## Question: Which diffusivity does my permeation data imply, and how wrong can my network be?

I drive hydrogen through a silicon nitride film. The film starts empty. At $t=0$ the hydrogen concentration at the feed face steps to a fixed value $c_0$, and the exit face is held at zero. I model this with a constant diffusivity $D$. I know neither $D$ nor $c_0$. The readings below were made up for this exercise and rounded as data are:

| Quantity | Value | Largest error |
|---|---|---|
| Thickness $L$ | 50 nm | ± 0.5 nm |
| Exit flux $J_1$ at 1500 s | 2.2 × 10¹⁰ cm⁻² s⁻¹ | ± 5 × 10⁸ cm⁻² s⁻¹ |
| Exit flux $J_2$ at 3000 s | 4.2 × 10¹⁰ cm⁻² s⁻¹ | ± 5 × 10⁸ cm⁻² s⁻¹ |
| Steady exit flux $J_\infty$ | 5.0 × 10¹⁰ cm⁻² s⁻¹ | ± 5 × 10⁸ cm⁻² s⁻¹ |

I also have a network $v(\xi,t)$ for $u=c/c_0$, with $\xi=x/L$. It describes the same film, again initially empty, when the feed is ramped as $g(t)=1-e^{-t/\tau}$ with $\tau=$ 3600 s. The boundary values are built in exactly: $v(0,t)=g(t)$ and $v(1,t)=0$.

I trained it with a guess, $k_{\rm tr}=D/L^2=$ 8 × 10⁻⁵ s⁻¹. Its log, also made up for the exercise, gives these root-mean-square values over the thickness:

- initial error: 0.002
- residual $v_t-k_{\rm tr}v_{\xi\xi}$: at most $\rho=$ 2 × 10⁻⁶ s⁻¹ throughout the run
- curvature $v_{\xi\xi}$: at most $K=$ 1.3 throughout the run

What are $D$ and $c_0$? Can I guarantee an rms error below 0.01 (in units of $c_0$) at $T=$ 3600 s?

---

## Answer

The flux data fix the decay rate $a=\pi^2D/L^2$ without using the thickness. That same rate controls the network error, so I infer $a$ first.

### 1. From flux to decay rate

For the step experiment, expand $1-\xi$ in sines and let each mode decay:

$$u=1-\xi-\sum_{n\ge1}\frac{2}{n\pi}\sin(n\pi\xi)\,e^{-n^2at}.$$

The exit flux is $-(Dc_0/L)\,u_\xi$ at $\xi=1$. With $\theta=at$,

$$\frac{J}{J_\infty}=F(\theta)=1+2\sum_{n\ge1}(-1)^n e^{-n^2\theta},\qquad J_\infty=\frac{Dc_0}{L}.$$

A flux ratio gives one $\theta$. To see this, put $q=e^{-\theta}$ and use Jacobi's triple product:

$$F=\prod_{m\ge1}(1-q^{2m})(1-q^{2m-1})^2.$$

Every factor falls as $q$ rises, so $F$ increases with $\theta$.

I sum the series through $n=4$. The first ratio, $f=J_1/J_\infty=$ 0.440, then gives $\theta=$ 1.25, and therefore

- $a=\theta/t_1=$ 8.33 × 10⁻⁴ s⁻¹
- $D=aL^2/\pi^2=$ 2.11 × 10⁻¹⁵ cm² s⁻¹
- $c_0=J_\infty L/D=$ 1.19 × 10²⁰ cm⁻³

### 2. How the data errors carry through

Differentiate $F(\theta)=f$ and define $G=\theta F'(\theta)$. At the inferred point $G=$ 0.649. To first order,

$$\frac{\delta a}{a}=\frac fG\left(\frac{\delta J_1}{J_1}-\frac{\delta J_\infty}{J_\infty}\right),\qquad
\frac{\delta D}{D}=\frac{\delta a}{a}+2\frac{\delta L}{L},$$

$$\frac{\delta c_0}{c_0}=\left(1+\frac fG\right)\frac{\delta J_\infty}{J_\infty}-\frac fG\frac{\delta J_1}{J_1}-\frac{\delta L}{L}.$$

The steady flux enters $c_0$ twice, and both contributions have the same sign. With every error at its limit and in the least favourable direction, the relative errors are 2.2 % for $a$, 4.2 % for $D$ and 4.2 % for $c_0$.

For guaranteed intervals I go to the corners of the data box instead of linearising. The lowest $a$ comes from the lowest $J_1$ with the highest $J_\infty$, and the highest $a$ from the reverse:

| Parameter | Lowest | Highest |
|---|---|---|
| $a$ (s⁻¹) | 8.15 × 10⁻⁴ | 8.52 × 10⁻⁴ |
| $D$ (cm² s⁻¹) | 2.02 × 10⁻¹⁵ | 2.20 × 10⁻¹⁵ |
| $c_0$ (cm⁻³) | 1.14 × 10²⁰ | 1.24 × 10²⁰ |

The reading $J_2$ has not been used yet. At the two corners for $a$, the model predicts $J_2=$ 4.17 × 10¹⁰ and 4.18 × 10¹⁰ cm⁻² s⁻¹. Both lie within the stated error of your reading. So $J_2$ is consistent with the model, and it does not narrow the interval for $a$.

### 3. From residual to solution error

Let $u$ now be the true solution for the ramped feed, with the film's actual $k=D/L^2$. Define

$$e=v-u,\qquad r=v_t-kv_{\xi\xi},\qquad \|f\|^2=\int_0^1 f^2\,d\xi.$$

Subtracting the two equations gives

$$e_t=k\,e_{\xi\xi}+r,\qquad e(0,t)=e(1,t)=0.$$

The ramp has dropped out because the network meets it exactly. Project onto $\sqrt2\sin(n\pi\xi)$ and integrate by parts twice. The boundary terms vanish, which leaves

$$\dot e_n=-n^2a\,e_n+r_n,$$

$$e_n(T)=e^{-n^2aT}e_n(0)+\int_0^T e^{-n^2a(T-t)}r_n(t)\,dt.$$

Each factor $e^{-n^2as}$ is at most $e^{-as}$. Parseval's theorem and the triangle inequality for norms then give

$$\boxed{\|e(T)\|\le e^{-aT}\|e(0)\|+\int_0^T e^{-a(T-t)}\|r(t)\|\,dt,\qquad a=\frac{\pi^2D}{L^2}}$$

Equality holds when $e(0)$ and $r(t)$ are non-negative multiples of $\sin(\pi\xi)$. The rate in the exponent therefore cannot be raised without further information about the error.

### 4. Your residual belongs to the wrong $k$

The bound needs the residual for the film's $k$, but your log has it for $k_{\rm tr}$. The two are related by

$$r=(v_t-k_{\rm tr}v_{\xi\xi})+(k_{\rm tr}-k)\,v_{\xi\xi},$$

$$\|r\|\le\rho+K\,|k_{\rm tr}-k|.$$

The data allow $k=a/\pi^2$ from 8.25 × 10⁻⁵ to 8.63 × 10⁻⁵ s⁻¹. Your guess lies below this range, so the largest mismatch is $\Delta k=k_{\rm max}-k_{\rm tr}=$ 6.29 × 10⁻⁶ s⁻¹.

Both $e^{-aT}$ and $\int_0^T e^{-as}ds$ decrease with $a$. Inserting the lowest allowed rate $a_-$ therefore covers every admissible film:

$$\|e(T)\|\le e^{-a_-T}\|e(0)\|+\frac{1-e^{-a_-T}}{a_-}\left(\rho+K\Delta k\right).$$

The contributions at $T$ are:

| Source | Contribution to the bound |
|---|---|
| Initial error | 1.07 × 10⁻⁴ |
| Training residual | 0.00232 |
| Wrong $k$ | 0.00950 |
| **Sum** | **0.0119** |

The sum exceeds 0.01, so **this network does not carry the guarantee you want**. That does not prove its error is too large, because an upper bound cannot show that. The largest contribution comes from the wrong $k$, so the value of $k$ is the first thing to change.

### 5. What to do

Retrain with $k=a/\pi^2=$ 8.44 × 10⁻⁵ s⁻¹. The largest mismatch then falls to 1.91 × 10⁻⁶ s⁻¹. If the new log shows the same initial error, $\rho$ and $K$, the bound becomes 0.00532, **which meets your target**.

The plot below shows the bound at $T=$ 3600 s against the training value $k_{\rm tr}$, with the initial error, $\rho$, $K$ and the interval for the film's $k$ held fixed. The bound stays below the target for $k_{\rm tr}$ between 8.13 × 10⁻⁵ and 8.76 × 10⁻⁵ s⁻¹. Your guess lies outside this window, while the retrained value sits close to the minimum.

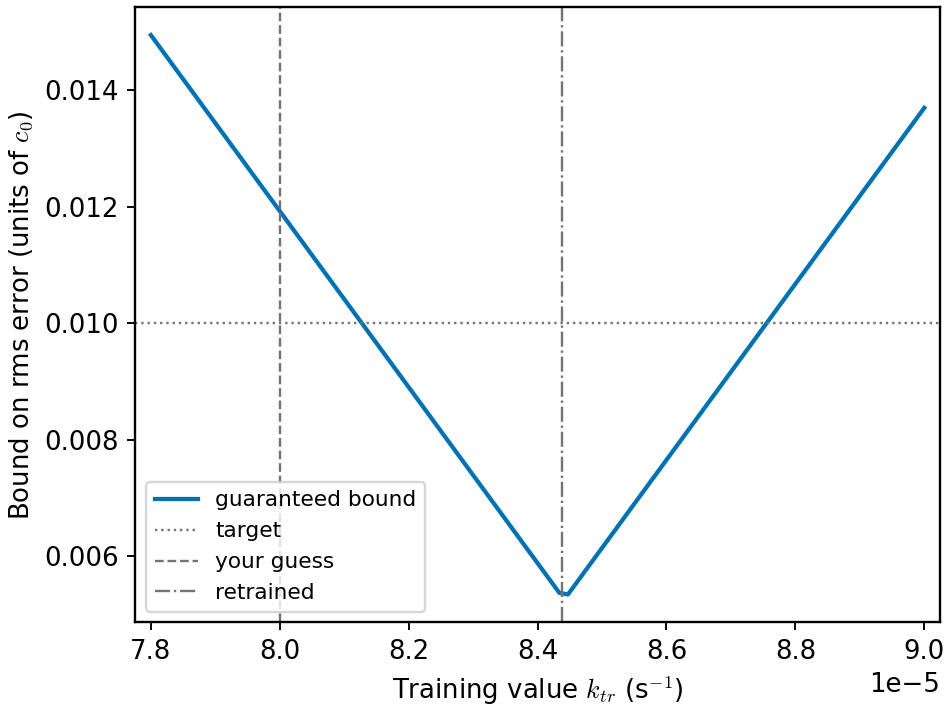

Work in $\xi$ when you do this. The thickness error widens the interval for $D$, but it cancels from $k$. Treating the errors of $D$ and $L$ as independent would count an uncertainty that the flux data have already removed.

The guarantee rests on these premises: $D$ is constant and the same in both runs, the boundary values are exact, and the logged limits hold at all times up to $T$.